# Excess stress on a threading segment in a strained SiGe film

## Problem

A Si$_{1-x}$Ge$_x$ film with Ge fraction $x=$ 0.25 and thickness $h=$ 50 nm lies coherently on a thick Si(001) substrate. A dislocation threads the film from the interface to the free surface. When its threading segment glides sideways, it leaves a straight misfit line at the interface.

**Elastic data.** The cubic stiffnesses are compiled values: Oses 2018 for Si and Råsander 2015 for Ge.

| Solid | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) |
|---|---:|---:|---:|
| Si | 165.64 | 63.94 | 79.51 |
| Ge | 129 | 48 | 67 |

**Model.** The following assumptions complete the data, and the results below are those of this model film.

- The alloy stiffnesses are assumed to be linear in $x$. For the dislocation, film and substrate are both replaced by one isotropic solid with the Voigt averages of the alloy.
- The film is assumed to be in biaxial compression of magnitude $\varepsilon=\kappa x$, with an assumed coefficient $\kappa=$ 0.04. The substrate is unstrained.
- The slip system is assumed to be $\tfrac{a}{2}\langle110\rangle\{111\}$, with an assumed Burgers vector length $b=$ 0.38 nm.
- The core parameter in the line energy is assumed to be $\alpha=$ 4. The continuum description is applied to film thicknesses $h\ge b$.
- The dislocation is isolated, and the energy of the surface step left by slip is omitted.

**Conventions.** The symbol $\varepsilon$ denotes a positive magnitude. The angle $\phi$ lies between the glide plane and the surface normal. The angle $\lambda$ lies between the Burgers vector and the interface direction perpendicular to the misfit line. The angle $\beta$ lies between the Burgers vector and the misfit line. Each angle is taken as acute.

**Tasks.**

1. Find the shear modulus $G$, Poisson ratio $\nu$ and biaxial modulus $M$ of the isotropic model.
2. Derive the excess stress $\tau_{\rm exc}$ on the threading segment and the condition for laying down misfit line.
3. Evaluate $\tau_{\rm exc}$ and the net force on the segment.
4. Find the critical thickness at the same strain.
5. Find the strain at which $\tau_{\rm exc}$ vanishes at the given thickness, with the elastic constants held fixed.
6. Find how $\tau_{\rm exc}$ changes when the film stress is computed with the cubic stiffnesses, and when $\alpha$ is doubled.

## Solution

### 1. Elastic constants

Linear interpolation, $C_{ij}=(1-x)C_{ij}^{\rm Si}+xC_{ij}^{\rm Ge}$, gives $C_{11}=$ 156.5 GPa, $C_{12}=$ 59.95 GPa and $C_{44}=$ 76.38 GPa. The Voigt bulk and shear moduli are

$$
B=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
$$

They equal 92.13 GPa and 65.13 GPa. The isotropic relation $3B(1-2\nu)=2G(1+\nu)$ then yields

$$
\nu=\frac{3B-2G}{6B+2G},
$$

so $\nu=$ 0.2139.

The free surface requires $\sigma_{zz}=0$. With equal in-plane stresses of magnitude $\sigma$, Hooke's law gives $\varepsilon=\sigma(1-\nu)/E$, where $E=2G(1+\nu)$. Hence

$$
\sigma=M\varepsilon,\qquad M=\frac{2G(1+\nu)}{1-\nu}.
$$

The numerical value is $M=$ 201.2 GPa. The strain magnitude is $\varepsilon=$ 0.0100, so the compressive stress has magnitude $\sigma=$ 2.01 GPa.

### 2. Derivation of the excess stress

**Geometry.** Take the glide plane $(111)$, the misfit line along $[1\bar{1}0]$ and the Burgers vector along $[\bar{1}01]$. The interface direction perpendicular to the line is $[110]$. Scalar products of the unit vectors give

$$
\cos\lambda=\frac12,\qquad \cos\beta=\frac12 .
$$

Within the glide plane, the direction perpendicular to the line is $[\bar{1}\bar{1}2]$. Its scalar product with the surface normal $[001]$ gives

$$
\cos\phi=\sqrt{\frac{2}{3}}.
$$

**Resolved stress.** Let $\mathbf e_x$ point along $[110]$ and $\mathbf e_z$ along $[001]$. The glide-plane normal is $\mathbf n=\cos\phi\,\mathbf e_x+\sin\phi\,\mathbf e_z$. The Burgers direction has $x$ component $-\cos\lambda$. Since $\sigma_{xx}=-M\varepsilon$ and the stress components containing $z$ vanish, the resolved shear stress is

$$
\tau=\mathbf n\cdot\boldsymbol\sigma\cdot\hat{\mathbf b}
=(\cos\phi)(-M\varepsilon)(-\cos\lambda)
=M\varepsilon\cos\lambda\cos\phi .
$$

**Energy released.** Let the segment advance by $dL$ in the sense for which the slip is driven by $\tau$. The glide plane crosses the film over a width $h/\cos\phi$, so the swept area is $h\,dL/\cos\phi$. The film stress does the work

$$
dW_{\rm film}=\tau b\,\frac{h\,dL}{\cos\phi}
=M\varepsilon\,b h\cos\lambda\,dL .
$$

**Energy spent.** The advance creates misfit line of length $dL$. Split its Burgers vector into a screw part $b\cos\beta$ and an edge part $b\sin\beta$. At distance $r$ from the line, their shear stresses on the glide plane are

$$
\tau_s=\frac{Gb\cos\beta}{2\pi r},\qquad
\tau_e=\frac{Gb\sin\beta}{2\pi(1-\nu)r}.
$$

The line is formed by a cut whose faces are displaced by the Burgers vector. The stress rises linearly with the displacement, which gives a factor $\tfrac12$ in the work. Between an inner radius $r_0$ and an outer radius $R$, the energy per length is

$$
\begin{aligned}
w&=\frac12\int_{r_0}^{R}\left(\tau_s b\cos\beta+\tau_e b\sin\beta\right)dr\\
&=\frac{Gb^2}{4\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)\ln\frac{R}{r_0}\\
&=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\ln\frac{R}{r_0}.
\end{aligned}
$$

The model sets $R$ proportional to the distance $h$ from the free surface and $r_0$ proportional to $b$. The proportionality factors and the core energy are collected in $\alpha$, so $R/r_0$ is replaced by $\alpha h/b$.

**Balance.** The threading segment keeps its length as it moves, so its own energy does not change. The net force in the direction of advance is therefore

$$
F=M\varepsilon\,bh\cos\lambda-w .
$$

A uniform resolved stress $\tau_{\rm exc}$ on the segment would produce the force $\tau_{\rm exc}bh/\cos\phi$. Equating the two forces gives

$$
\boxed{\tau_{\rm exc}=\cos\phi\left[
M\varepsilon\cos\lambda-
\frac{Gb(1-\nu\cos^2\beta)}{4\pi(1-\nu)h}
\ln\frac{\alpha h}{b}\right]}
$$

An advance changes the elastic and line energy by $-F\,dL$. Drag on the segment consumes work, so an advance driven by the film stress requires $F>0$, which means $\tau_{\rm exc}>0$. For $\tau_{\rm exc}<0$, the energy falls when the segment retreats and shortens the misfit line.

### 3. Excess stress and force

Define the line coefficient

$$
\Lambda=\frac{Gb(1-\nu\cos^2\beta)}{4\pi(1-\nu)} .
$$

It has the unit of stress times length and equals 2.372 GPa nm. The logarithm is $\ln(\alpha h/b)=$ 6.266. The two resolved terms and their difference are:

| Term | Value (GPa) |
|---|---:|
| Film stress, $M\varepsilon\cos\lambda\cos\phi$ | 0.8213 |
| Line tension, $\cos\phi\,(\Lambda/h)\ln(\alpha h/b)$ | 0.2427 |
| Excess stress, $\tau_{\rm exc}$ | 0.5786 |

The excess stress is positive, so the energy balance permits the segment to advance and lay down misfit line.

The net force is $F=\tau_{\rm exc}bh/\cos\phi$. With stress in GPa and lengths in nm, the force comes out in nN and equals 13.5 nN.

### 4. Critical thickness

At fixed strain, the sign of $\tau_{\rm exc}$ is that of

$$
g(h)=M\varepsilon\cos\lambda\,h-\Lambda\ln\frac{\alpha h}{b}.
$$

Its second derivative, $\Lambda/h^2$, is positive. Its minimum lies at

$$
h_0=\frac{\Lambda}{M\varepsilon\cos\lambda},
$$

which is 2.358 nm. Here $\ln(\alpha h_0/b)=$ 3.21 exceeds 1, so $g(h_0)<0$ and $g$ has two zeros. Also $g(b)<0$ and $b<h_0$, so the lower zero lies below one Burgers vector length. A film thinner than one Burgers vector length is outside the continuum description of the model, so this zero is discarded. The upper zero is the critical thickness:

$$
h_c=h_0\ln\frac{\alpha h_c}{b}.
$$

Insert a trial thickness on the right and repeat. Starting from 50 nm, the successive values are 14.8 nm, 11.9 nm and 11.4 nm. The root is

$$
h_c=11.3\ \mathrm{nm}.
$$

Above $h_c$ the function $g$ increases, so $\tau_{\rm exc}$ stays positive. The given film is thicker than $h_c$, in agreement with the positive excess stress found above.

The film-stress term is compared with the line-tension term, and their difference $\tau_{\rm exc}$ is shown, as functions of $h$ at fixed $x=$ 0.25, $\varepsilon=$ 1 %, $b=$ 0.38 nm and $\alpha=$ 4. The film term stays constant while the line term falls with thickness. They cross at $h_c=$ 11.3 nm, where $\tau_{\rm exc}$ changes from negative to positive.

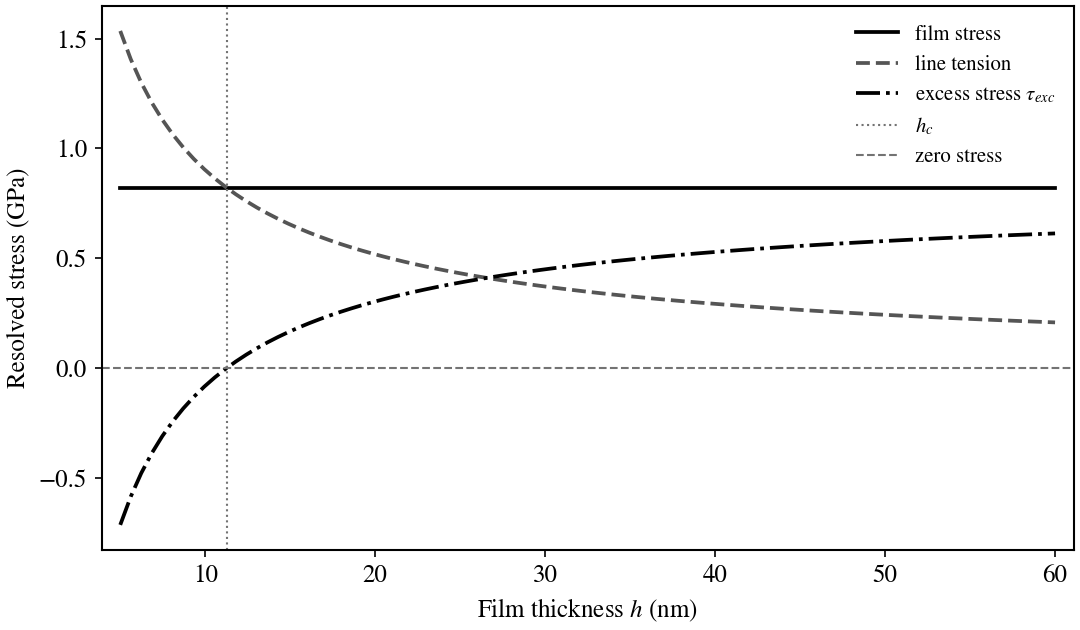

### 5. Threshold strain at the given thickness

Setting the bracket in $\tau_{\rm exc}$ to zero at fixed $h$ gives

$$
\varepsilon_{\rm th}=\frac{\Lambda}{Mh\cos\lambda}\ln\frac{\alpha h}{b}.
$$

The units of $\Lambda$ and $Mh$ cancel, and the threshold strain is 0.295 %. The coherent strain is 1 %. An isolated segment therefore loses its drive when the uniform elastic strain has fallen to 0.295 of its coherent value.

### 6. Effect of cubic stiffness and of the core parameter

For a cubic film on (001), $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon_\parallel$, where $\varepsilon_\parallel$ is the signed in-plane strain. Substitution into the in-plane stress gives

$$
M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
$$

This modulus is 170.5 GPa. With the isotropic line energy retained, replacing $M$ by $M_{001}$ changes the excess stress from 0.579 GPa to 0.453 GPa. The sign remains positive, so the energy balance permits the advance with either film modulus.

Doubling $\alpha$ adds $\ln2$ to the logarithm. With the isotropic $M$, it lowers the excess stress by

$$
\Delta\tau=\cos\phi\,\frac{\Lambda}{h}\ln2,
$$

which is 0.0268 GPa. This is smaller than $\tau_{\rm exc}$, so the segment also retains a positive excess stress after this change.